# The $A^2$ no-go theorem for the equilibrium superradiant transition

## 1. Premises

- **P1.** There is one field mode, of frequency $\omega_c>0$, with $[a,a^\dagger]=1$ and $X=a+a^\dagger$.
- **P2.** There are $N$ identical emitters with no direct interaction. Each has a Hamiltonian $h$ with discrete levels $E_\nu$, a nondegenerate ground state $|0\rangle$ and a finite partition function. Hence $\Omega_\nu=(E_\nu-E_0)/\hbar>0$ for $\nu\ge1$.
- **P3.** Coupling is minimal: the field enters as a unitary shift $h(s)=e^{isx}he^{-isx}$, generated by a Hermitian emitter operator $x$.
- **P4.** The mode is uniform: every emitter sees $s=\lambda X$, with the same constant $\lambda>0$.
- **P5.** The operator $k=-[x,[x,h]]$ is bounded above by a constant $\kappa$.
- **P6.** The thermodynamic limit is $N\to\infty$ at fixed $N\lambda^2$, $\omega_c$ and $h$.

The Hamiltonian is

$$H=\hbar\omega_c\,a^\dagger a+\sum_{l=1}^N h_l(\lambda X).\tag{1}$$

An equilibrium phase is called superradiant if $\langle a^\dagger a\rangle/N$ has a nonzero limit.

Each derivative of $h(s)$ brings down one commutator with $ix$, so

$$h(s)=h+sj+\tfrac12s^2k+O(s^3),\qquad j=i[x,h],\quad k=i[x,j].\tag{2}$$

For a charge $q$ of mass $m$, take $h=p^2/2m+V(x)$ and $s=qA/\hbar$, with $A$ the vector potential. Then $h(s)=(p-qA)^2/2m+V(x)$, $j=-\hbar p/m$ and $k=\kappa=\hbar^2/m$. The term $s^2k/2=q^2A^2/2m$ is the $A^2$ term.

## 2. A transmon array has the form (1)

Take a lumped, lossless circuit with zero offset charges. The resonator node has flux $\Phi$ and is grounded through $C_r$ and $L$ in parallel. Island $l$ has flux $\phi_l$ and is grounded through $C_s$ and a junction of Josephson energy $E_J$. A capacitor $C_g$ joins each island to the resonator node. With $e$ the elementary charge,

$$\mathcal L=\frac{C_r}{2}\dot\Phi^2-\frac{\Phi^2}{2L}+\sum_l\left[\frac{C_s}{2}\dot\phi_l^2+\frac{C_g}{2}(\dot\phi_l-\dot\Phi)^2+E_J\cos\frac{2e\phi_l}{\hbar}\right].$$

Put $C_\Sigma=C_s+C_g$ and $\eta=C_g/C_\Sigma$. Completing the square gives

$$C_s\dot\phi_l^2+C_g(\dot\phi_l-\dot\Phi)^2=C_\Sigma(\dot\phi_l-\eta\dot\Phi)^2+\eta C_s\dot\Phi^2 .$$

The kinetic energy is therefore diagonal in $\Phi$ and $\theta_l=2e(\phi_l-\eta\Phi)/\hbar$. Their conjugate momenta are $Q$ and $\hbar n_l$, with $n_l=-i\partial/\partial\theta_l$ acting on $2\pi$-periodic functions. The Legendre transform gives

$$H=\frac{Q^2}{2C_0}+\frac{\Phi^2}{2L}+\sum_l\left[4E_Cn_l^2-E_J\cos\left(\theta_l+\frac{2e\eta\Phi}{\hbar}\right)\right],$$

where $C_0=C_r+N\eta C_s$ and $E_C=e^2/2C_\Sigma$.

Quantise the resonator with $\Phi=\sqrt{\hbar/2\omega_cC_0}\,X$ and drop its zero-point energy. Since $e^{isn}$ shifts $\theta$ by $s$, this is (1) with $x=n$ and

$$h=4E_Cn^2-E_J\cos\theta,\qquad \omega_c=\frac1{\sqrt{LC_0}},\qquad \lambda=\eta\sqrt{\frac{2e^2}{\hbar\omega_cC_0}}.\tag{3}$$

From (2), $j=E_J\sin\theta$ and $k=E_J\cos\theta$, so $\kappa=E_J$. The scaling $C_r\propto N$, $L\propto1/N$ realises P6.

## 3. The sum rule

In the eigenbasis of $h$, the definition $j=i[x,h]$ gives

$$j_{\nu0}=-i\hbar\Omega_\nu x_{\nu0},\qquad j_{00}=0 .$$

Write $k=2xhx-x^2h-hx^2$, take its ground-state expectation value and insert a complete set of states:

$$k_{00}=2\sum_{\nu\ge1}\hbar\Omega_\nu|x_{\nu0}|^2=2\sum_{\nu\ge1}\frac{|j_{\nu0}|^2}{\hbar\Omega_\nu}.\tag{4}$$

This is the Thomas–Reiche–Kuhn (TRK) sum rule. Define the collective couplings and the $A^2$ coefficient by

$$\hbar g_\nu=\lambda\sqrt N\,|j_{\nu0}|,\qquad \hbar D=\tfrac12N\lambda^2k_{00}.\tag{5}$$

Multiplying (4) by $N\lambda^2/2\hbar$ gives

$$D=\sum_{\nu\ge1}\frac{g_\nu^2}{\Omega_\nu}.\tag{6}$$

All transitions start from the ground state, so no term is negative (P2). Any one transition, with frequency $\omega_0\equiv\Omega_\nu$ and coupling $g\equiv g_\nu$, therefore obeys

$$D\ge\frac{g^2}{\omega_0}.\tag{7}$$

Equality holds when that transition exhausts the sum.

## 4. Hamiltonian of the normal phase

Consider states in which the numbers of photons and of excited emitters stay finite as $N\to\infty$. Choose the phases of $|\nu\rangle$ so that $j_{\nu0}\ge0$, and define

$$b_\nu^\dagger=\frac1{\sqrt N}\sum_l\big(|\nu\rangle\langle0|\big)_l,\qquad Y_\nu=b_\nu+b_\nu^\dagger .$$

On these states $[b_\nu,b_{\nu'}^\dagger]=\delta_{\nu\nu'}+O(1/N)$. Insert (2) in (1) and count powers with $\lambda\propto N^{-1/2}$:

- In $\lambda X\sum_lj_l$, the elements $j_{\nu0}$ and $j_{0\nu}$ give $\hbar g_\nu XY_\nu$. Elements between excited levels act on finitely many emitters and give $O(N^{-1/2})$.
- In $\tfrac12\lambda^2X^2\sum_lk_l$, the element $k_{00}$ gives $\hbar DX^2$. The rest is $O(N^{-1/2})$.
- Higher orders are at most $O(N\lambda^3)=O(N^{-1/2})$.

Emitter excitations orthogonal to the symmetric ones decouple and keep their frequencies $\Omega_\nu$. Up to a constant, the remaining modes obey

$$H_2/\hbar=\omega_ca^\dagger a+DX^2+\sum_\nu\left(\Omega_\nu b_\nu^\dagger b_\nu+g_\nu XY_\nu\right).\tag{8}$$

Retaining one transition, with $D$ still given by (5), yields the large-$N$ form of the Dicke model

$$H_{\rm D}/\hbar=\omega_ca^\dagger a+\omega_0J_z+\frac{g}{\sqrt N}X(J_++J_-)+DX^2 .$$

Here $J$ is the collective spin of the two-level emitters, with $J_+\to\sqrt N\,b^\dagger$ and $J_z\to b^\dagger b-N/2$.

## 5. Softening condition

For one transition, the Heisenberg equations from (8) are

$$i\dot a=\omega_ca+gY+2DX,\qquad i\dot b=\omega_0b+gX .$$

With $\Pi=i(a^\dagger-a)$, the first equation and its adjoint give $\dot X=\omega_c\Pi$ and $\dot\Pi=-(\omega_c+4D)X-2gY$. Treating $b$ in the same way and eliminating the momenta,

$$\ddot X=-\omega_c\left[(\omega_c+4D)X+2gY\right],\qquad \ddot Y=-\omega_0\left[\omega_0Y+2gX\right].$$

The vector $u=(X/\sqrt{\omega_c},\,Y/\sqrt{\omega_0})$ thus obeys $\ddot u=-Mu$, with

$$M=\begin{pmatrix}\tilde\omega_c^2&2g\sqrt{\omega_c\omega_0}\\2g\sqrt{\omega_c\omega_0}&\omega_0^2\end{pmatrix},\qquad \tilde\omega_c^2=\omega_c(\omega_c+4D).$$

The eigenvalues of $M$ are the squared polariton frequencies,

$$\omega_\pm^2=\frac12\left[\tilde\omega_c^2+\omega_0^2\pm\sqrt{(\tilde\omega_c^2-\omega_0^2)^2+16g^2\omega_c\omega_0}\right].\tag{9}$$

Their product is

$$\omega_+^2\omega_-^2=\det M=\omega_c\omega_0\left[\omega_0(\omega_c+4D)-4g^2\right].\tag{10}$$

Since $\omega_+^2>0$, the lower polariton softens to zero frequency at

$$\boxed{4g^2=\omega_0(\omega_c+4D)}\tag{11}$$

For larger $g$, $\omega_-^2<0$ and the normal phase is unstable. With $D$ set to zero, the threshold would be $g_c=\tfrac12\sqrt{\omega_c\omega_0}$.

## 6. The threshold cannot be reached

By (7),

$$\omega_0(\omega_c+4D)-4g^2=\omega_0\omega_c+4\omega_0\left(D-\frac{g^2}{\omega_0}\right)\ge\omega_0\omega_c>0 .$$

So (11) has no solution, and (10) gives $\det M\ge\omega_c^2\omega_0^2$. Both eigenvalues are then positive, which implies $\omega_+^2<\operatorname{tr}M$. From $\omega_-^2=\det M/\omega_+^2$,

$$\boxed{\omega_->\frac{\omega_c\omega_0}{\sqrt{\omega_c^2+4D\omega_c+\omega_0^2}}>0}\tag{12}$$

Stability persists when all transitions are kept. In (8), write $a^\dagger a=(X^2+\Pi^2)/4-1/2$, and likewise for each $b_\nu$. The momentum terms are positive, and the coordinate terms combine to

$$\frac{\omega_c}{4}X^2+\sum_\nu\frac{\Omega_\nu}{4}\left(Y_\nu+\frac{2g_\nu}{\Omega_\nu}X\right)^2+\left(D-\sum_\nu\frac{g_\nu^2}{\Omega_\nu}\right)X^2 .$$

The last bracket vanishes by (6), leaving a positive definite form. The $A^2$ term cancels the energy gained by polarising the emitters in a static field.

## 7. No discontinuous transition

To exclude a jump to a distant state, bound the photon number directly from (1), with all levels kept and at any $N$. Two facts are used:

- **(a)** $X$ commutes with the emitter operators. For each of its eigenvalues, $\sum_lh_l(\lambda X)$ has the spectrum of $\sum_lh_l$, by P3.
- **(b)** By P5, $h''(s)=e^{isx}ke^{-isx}\le\kappa$. Taylor's theorem then gives $h(s)\le h+sj+\kappa s^2/2$.

Put $W=N\lambda^2\kappa/2$, which is fixed under P6.

**Ground state.** By (a), its energy obeys $E_G\ge\hbar\omega_c\langle a^\dagger a\rangle+NE_0$. Take as trial state the photon vacuum with every emitter in $|0\rangle$, for which $\langle X\rangle=0$ and $\langle X^2\rangle=1$. The variational principle and (b) give $E_G\le NE_0+W$. Hence

$$\langle a^\dagger a\rangle\le\frac{W}{\hbar\omega_c}.\tag{13}$$

**Temperature $T>0$.** Put $\tau=k_BT$, $z=\operatorname{Tr}e^{-h/\tau}$ and $F[H]=-\tau\ln\operatorname{Tr}e^{-H/\tau}$. The uncoupled system with mode frequency $\omega$ has the free energy

$$F_0(\omega)=\tau\ln\left(1-e^{-\hbar\omega/\tau}\right)-N\tau\ln z .$$

Let $H'=H-\tfrac12\hbar\omega_ca^\dagger a$. The Gibbs–Bogoliubov inequality reads $F[H_a]\le F[H_b]+\langle H_a-H_b\rangle_b$, with the average taken in the Gibbs state of $H_b$.

1. Choose $H_a=H'$ and $H_b=H$. Then $\tfrac12\hbar\omega_c\langle a^\dagger a\rangle\le F[H]-F[H']$.
2. Choose $H_a=H$ and $H_b$ uncoupled, so that $\langle X\rangle_b=0$ and $\langle X^2\rangle_b=\coth(\hbar\omega_c/2\tau)$. By (b), $F[H]\le F_0(\omega_c)+W\coth(\hbar\omega_c/2\tau)$.
3. For self-adjoint operators bounded below, the Golden–Thompson inequality gives $\operatorname{Tr}e^{-B_1-B_2}\le\operatorname{Tr}(e^{-B_1}e^{-B_2})$. Apply it to $B_1=\hbar\omega_ca^\dagger a/2\tau$ and $B_2=\sum_lh_l(\lambda X)/\tau$. By (a), the emitter trace of $e^{-B_2}$ is $z^N$, so $F[H']\ge F_0(\omega_c/2)$.

Combining the three steps,

$$\langle a^\dagger a\rangle\le\frac{2W}{\hbar\omega_c}\coth\frac{\hbar\omega_c}{2\tau}+\frac{2\tau}{\hbar\omega_c}\ln\left(1+e^{-\hbar\omega_c/2\tau}\right).\tag{14}$$

Neither (13) nor (14) grows with $N$.

**Theorem.** Under P1–P6, the lower polariton frequency above the ground state is positive at every coupling strength, and $\langle a^\dagger a\rangle/N\to0$ at every fixed temperature. There is no equilibrium superradiant phase.

## 8. Numerical illustration

Model an array of Al transmons by the circuit of Section 2. All parameters are assumed, so the results are the model's: $N$ = 100, $C_r$ = 500 fF, $L$ = 3 nH, $C_s$ = 60 fF, $C_g$ = 20 fF and $E_J/2\pi\hbar$ = 20 GHz.

Diagonalise $h$ of (3) in the charge basis $|n|\le12$, and retain the transition $0\to1$. Equations (3) and (5) give:

| Quantity | Value |
|---|---|
| $E_J/E_C$ | 82.6 |
| $\lambda$ | 0.0343 |
| $\lvert\langle1\vert\sin\theta\vert0\rangle\rvert$ | 0.371 |
| $\langle0\vert\cos\theta\vert0\rangle$ | 0.922 |
| $\omega_c/2\pi$ | 2.05 GHz |
| $\omega_0/2\pi$ | 5.97 GHz |
| $g/2\pi$ | 2.54 GHz |
| $D/2\pi$ | 1.09 GHz |

The transition carries the fraction $g^2/\omega_0D$ = 0.9979 of the sum (6), in accord with (7).

The coupling exceeds $g_c/2\pi$ = 1.75 GHz. With $D$ set to zero, (9) would give $(\omega_-/2\pi)^2$ = −3.83 GHz², an unstable normal phase.

With $D$ included, $4g^2/[\omega_0(\omega_c+4D)]$ = 0.678, below the threshold value 1 of (11). The polaritons lie at $\omega_-/2\pi$ = 1.82 GHz and $\omega_+/2\pi$ = 6.74 GHz. The lower one is above the bound (12), which is 1.76 GHz.

The plot below shows $(\omega_-/2\pi)^2$ from (9) as $g$ is varied at fixed $\omega_c/2\pi$ = 2.05 GHz and $\omega_0/2\pi$ = 5.97 GHz. With $D$ set to zero, it crosses zero at $g_c$ and the normal phase becomes unstable. With $D$ growing as $g^2$, at the array's fraction $g^2/\omega_0D$ = 0.9979, it falls only slowly and stays above the square of the bound (12), so the mode never softens to zero.

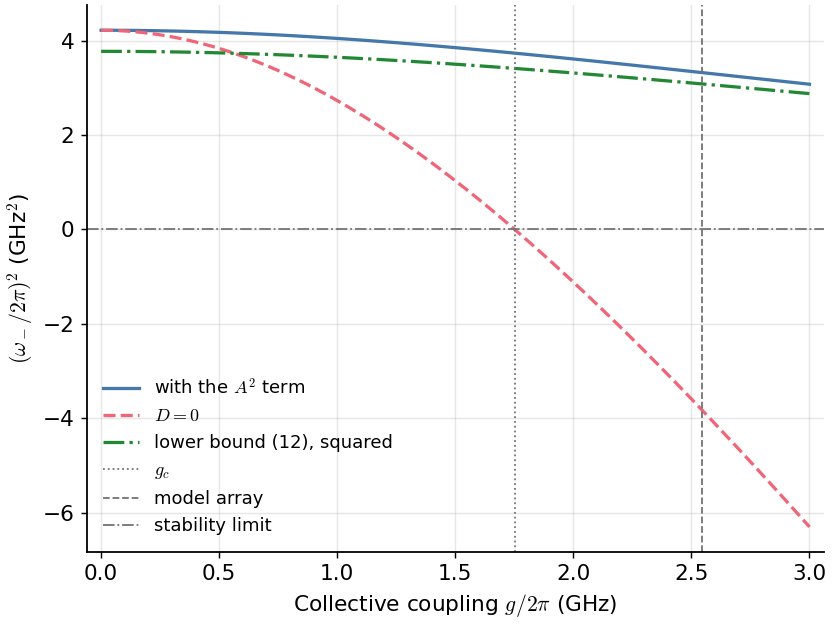

By (13), the resonator holds at most 0.574 photons on average in the ground state. By (14), it holds at most 1.84 at 50 mK. Both bounds stay unchanged when the array is enlarged with $C_r\propto N$ and $L\propto1/N$.